Clustered breakdown and the bending Weibull plot

Premises and conventions

Each chip on a wafer carries one comb of parallel metal lines with a low-k dielectric between them. All chips are held at the same constant voltage and temperature. The line spacing is uniform within a chip but varies from chip to chip.

A chip fails at its first dielectric breakdown. Let N be the number of breakdowns on a chip up to time t, counted as if the stress on the remaining sites continued unchanged after each one. For a chip with given spacing, N is Poisson distributed with mean gx, where

x = (t/η)^b, with η > 0 and b > 0.

The factor g belongs to the chip and does not change with time. Across the wafer it follows a gamma distribution with mean 1 and shape a > 0:

p(g) = a^a g^(a−1) e^(−ag) / Γ(a), for g > 0.

So x is the mean of N over all chips. S is the surviving fraction, F = 1 − S is the failed fraction, ln is the natural logarithm, and y = x/a. A Weibull plot shows W = ln(−ln S) against ln t. Its local slope is m = dW/d(ln t).

Problem 1. One spacing, one straight line

Find the survival probability of a chip with known g, and the shape of its Weibull plot.

Predict first: does a larger g tilt the line or shift it?

Solution

The chip survives if N = 0. The Poisson probability of that is

S(t|g) = e^(−gx).

Hence −ln S(t|g) = g (t/η)^b, and a second logarithm gives

W = b ln(t/η) + ln g.

The plot is a straight line of slope b. The factor g shifts it vertically by ln g and leaves the slope alone.

Pause here. Every chip type has a line of the same slope b. Will the plot for the whole wafer also have slope b? Write down your guess before going on.

Problem 2. Averaging over the wafer

Find the surviving fraction S of the mixed population, and the moments of g.

Predict first: should the average be taken over W, or over the survival probability?

Solution

Chips are counted, so it is the survival probability that is averaged:

S = ∫₀^∞ p(g) e^(−gx) dg = [a^a/Γ(a)] ∫₀^∞ g^(a−1) e^(−(a+x)g) dg.

For r > 0 and q > 0 the gamma integral is

∫₀^∞ g^(r−1) e^(−qg) dg = Γ(r)/q^r.

With r = a and q = a + x it gives S = a^a/(a+x)^a, that is

S = (1 + x/a)^(−a) = (1 + y)^(−a).

The same integral with r = a + k and q = a gives the moments, for k > −a:

⟨g^k⟩ = Γ(a+k) / [a^k Γ(a)].

For k = 1 this is 1, as required. For k = 2 it is (a+1)/a, so the variance of g is 1/a. A small shape a therefore means a wide spread between chips. As a → ∞ at fixed x, the variance vanishes and S → e^(−x), the result for identical chips.

Problem 3. Why this is called clustering

Find the distribution of N over the whole wafer, and its variance. Compare the surviving fraction with that of identical chips having the same mean x.

Predict first: if the mean number of breakdowns is kept and g is allowed to vary, do more chips survive or fewer?

Solution

Average the Poisson probability of n breakdowns over g:

P(n) = ∫₀^∞ p(g) e^(−gx) (gx)^n/n! dg.

The gamma integral with r = a + n and q = a + x gives

P(n) = Γ(a+n)/[n! Γ(a)] · y^n/(1+y)^(a+n).

This is the negative binomial distribution, and P(0) is the S of Problem 2.

For the variance, add two parts. The Poisson scatter at fixed g contributes the mean of gx, which is x. The scatter of the mean gx between chips contributes x² times the variance of g, which is x²/a. So

Var N = x + x²/a.

The second term is the excess over a Poisson distribution of the same mean. It expresses clustering: breakdowns gather on the chips with large g.

For x > 0 we have ln(1+y) < y, so −ln S = a ln(1+y) < ay = x. Hence S > e^(−x). The same mean number of breakdowns is packed onto fewer chips, and more chips survive.

Problem 4. Who is still alive?

Find the distribution of g among the chips that survive to time t. Relate its mean to the rate at which −ln S grows.

Predict first: does the mean of g among survivors rise, fall or stay at 1?

Solution

Weight p(g) with the survival probability e^(−gx). The survivors' density is proportional to

g^(a−1) e^(−(a+x)g).

This is again a gamma density with shape a, but its mean is a/(a+x):

⟨g⟩ among survivors = 1/(1+y).

The mean falls with time, because chips with large g are removed first. Since the shape is unchanged, the survivors' g is distributed as the original g divided by 1 + y. We will need that scaling in Problem 8.

Now differentiate S = ∫ p(g) e^(−gx) dg with respect to x:

d(−ln S)/dx = ∫ g p(g) e^(−gx) dg / S = 1/(1+y).

The growth of −ln S per unit x is the survivors' mean factor. It starts at 1 and declines.

Pause again. You can now revise your guess from Problem 1. If −ln S grows ever more slowly with x, what happens to the slope of the Weibull plot?

Problem 5. The local Weibull slope

Derive m, show that it falls steadily, and find its limits.

Predict first: which quantity must be divided by −ln S to give m?

Solution

By the chain rule,

m = [d(−ln S)/d(ln t)] / (−ln S).

Because x = (t/η)^b, we have dx/d(ln t) = bx. With Problem 4 the numerator is bx/(1+y) = aby/(1+y). The denominator is a ln(1+y). The shape a cancels outside y:

m = b y / [(1+y) ln(1+y)].

To see how m varies, set u = ln(1+y). Then y/(1+y) = 1 − e^(−u), and

m/b = (1 − e^(−u))/u = ∫₀¹ e^(−uw) dw.

For every w > 0 the integrand decreases as u increases. Therefore m falls strictly as t grows, and the Weibull plot is concave: it bends over towards late times.

The limits follow from two bounds.

Early times: 1 − uw ≤ e^(−uw) ≤ 1 gives 1 − u/2 ≤ m/b ≤ 1. As t → 0, u → 0 and m → b.

Late times: 1 − e^(−u) < 1 gives m/b < 1/u. As t → ∞, u → ∞ and m → 0.

So the wafer's plot does not keep the common slope b of its members. It starts with slope b and flattens towards zero.

Problem 6. Reading the shape from the bend

Express m/b through the failed fraction F, and find the F at which the slope has dropped to b/2.

Predict first: does this F depend on η or on b?

Solution

From S = (1+y)^(−a) it follows that

u = ln(1+y) = −ln(1−F)/a.

Thus m/b is a function of F and a alone. Neither η nor b shifts the bend along the F axis.

The half-slope condition is 1 − e^(−u) = u/2. Put v = u − 2. Then −v/2 = e^(−2) e^(−v), or

v e^v = −2e^(−2).

One solution is v = −2, which is u = 0 and is excluded, since m/b = 1 there. The other is the principal branch W₀ of the Lambert function, defined by W₀(q) e^(W₀(q)) = q with W₀ ≥ −1:

u½ = 2 + W₀(−2e^(−2)) = 1.594.

The failed fraction at half slope is

F½ = 1 − e^(−a u½).

For three shapes this gives:

a = 1: F½ = 0.797
a = 2: F½ = 0.959
a = 4: F½ = 0.9983

A wider spread between chips, meaning a smaller a, brings the half-slope point to a lower failed fraction. Conversely, if b and F½ are known, the shape is a = −ln(1−F½)/u½.

Problem 7. From line spacing to shape

Let the field between the lines be V/s at voltage V and spacing s. Assume that the time scale of a chip varies as the inverse nth power of this field. At fixed voltage it is then η (s/s₀)^n, where s₀ is the spacing of a chip with g = 1. Find the relation between a and the standard deviation σ of ln s across the wafer.

Predict first: a narrower spacing raises the field. Does it raise or lower g?

Solution

The mean number of breakdowns on a chip is

[t/(η (s/s₀)^n)]^b = (s/s₀)^(−nb) x.

Comparison with gx gives

g = (s/s₀)^(−nb), or ln s = ln s₀ − (ln g)/(nb).

A narrower spacing raises g. The premise that g is gamma distributed thereby fixes the distribution of the spacing as well. The variances obey

n² b² σ² = Var(ln g).

To obtain Var(ln g), note that ⟨g^k⟩ = ⟨e^(k ln g)⟩. Its logarithm generates the cumulants of ln g:

K(k) = ln Γ(a+k) − ln Γ(a) − k ln a.

The second derivative at k = 0 is the variance. It is the trigamma function ψ₁(a), the second derivative of ln Γ(a). Hence

ψ₁(a) = (nbσ)².

Since ψ₁(a) = Σ 1/(a+j)², summed over j = 0, 1, 2, …, it falls steadily from infinity to zero as a grows. Each σ > 0 therefore belongs to one shape a, and a larger σ gives a smaller a.

Problem 8. A wafer with varying line spacing

A model wafer has a geometric mean spacing of 40 nm, and ln s has a standard deviation of σ = 0.04. The assumed parameters are b = 1.5 and n = 16. Half of the chips have failed after 20000 s of stress. Find the shape a, the bend of the plot, and the time at which a fraction 0.0001 has failed under the same stress. Compare this time with the one from a straight line drawn through the points at F = 0.1 and F = 0.9.

Predict first: will the straight line give too short a time or too long a time?

Solution

Step 1: the shape. Here nbσ = 0.960, so ψ₁(a) = 0.922. The root is

a = 1.52.

Step 2: the time scale. Solving S = (1+x/a)^(−a) for t gives

t(F) = η {a [(1−F)^(−1/a) − 1]}^(1/b).

With F = 1/2 at 20000 s this yields η = 2.180 × 10⁴ s.

Step 3: times and local slopes. Use t(F) and m = b(1−e^(−u))/u with u = −ln(1−F)/a:

F = 0.0001: t = 47.0 s, m = 1.500
F = 0.1: t = 4980 s, m = 1.45
F = 1/2: t = 20000 s, m = 1.20
F = 0.9: t = 6.72 × 10⁴ s, m = 0.771

The slope reaches b/2 at F½ = 0.911. At the target fraction, the early-time bound of Problem 5 limits the relative deviation of m from b to at most u/2 = 3.3 × 10⁻⁵.

Step 4: the straight line. Its slope is the difference in W between the two points divided by the difference in ln t:

m_line = 1.19.

Extended down to F = 0.0001, the line gives 14.0 s. The clustered law gives 47.0 s, longer by a factor of 3.35.

The direction of this error follows from Problem 5. A concave curve lies below the extension of any of its chords. At early times the line therefore assigns too large a failed fraction to a given time, and so too short a time to a given failed fraction.

W is plotted against t on a logarithmic time axis for the model wafer, with a = 1.52, b = 1.5 and η = 2.180 × 10⁴ s, together with the straight line through the points at F = 0.1 and F = 0.9. The clustered curve lies above the line between these points and below it outside them. At the level of the target fraction F = 0.0001, the line is therefore met at an earlier time than the curve.

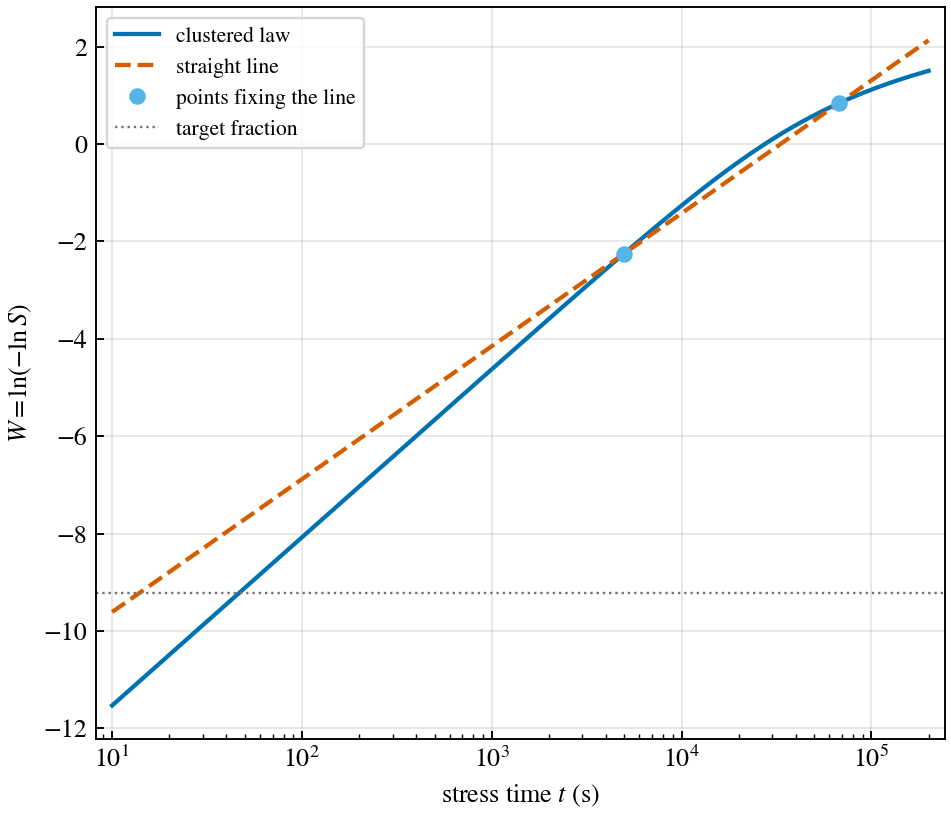

Step 5: the surviving chips. By Problem 4, the survivors' g is distributed as the original g divided by 1 + y. By Problem 7, the mean of ln s among them is then higher by ln(1+y)/(nb), while σ is unchanged. Since 1 + y = S^(−1/a), their geometric mean spacing has grown by the factor

S^(−1/(abn)).

At S = 1/2 it is 40.77 nm, compared with 40 nm for all chips. No line has moved. The chips with narrow spacing have dropped out, and this selection is what bends the Weibull plot.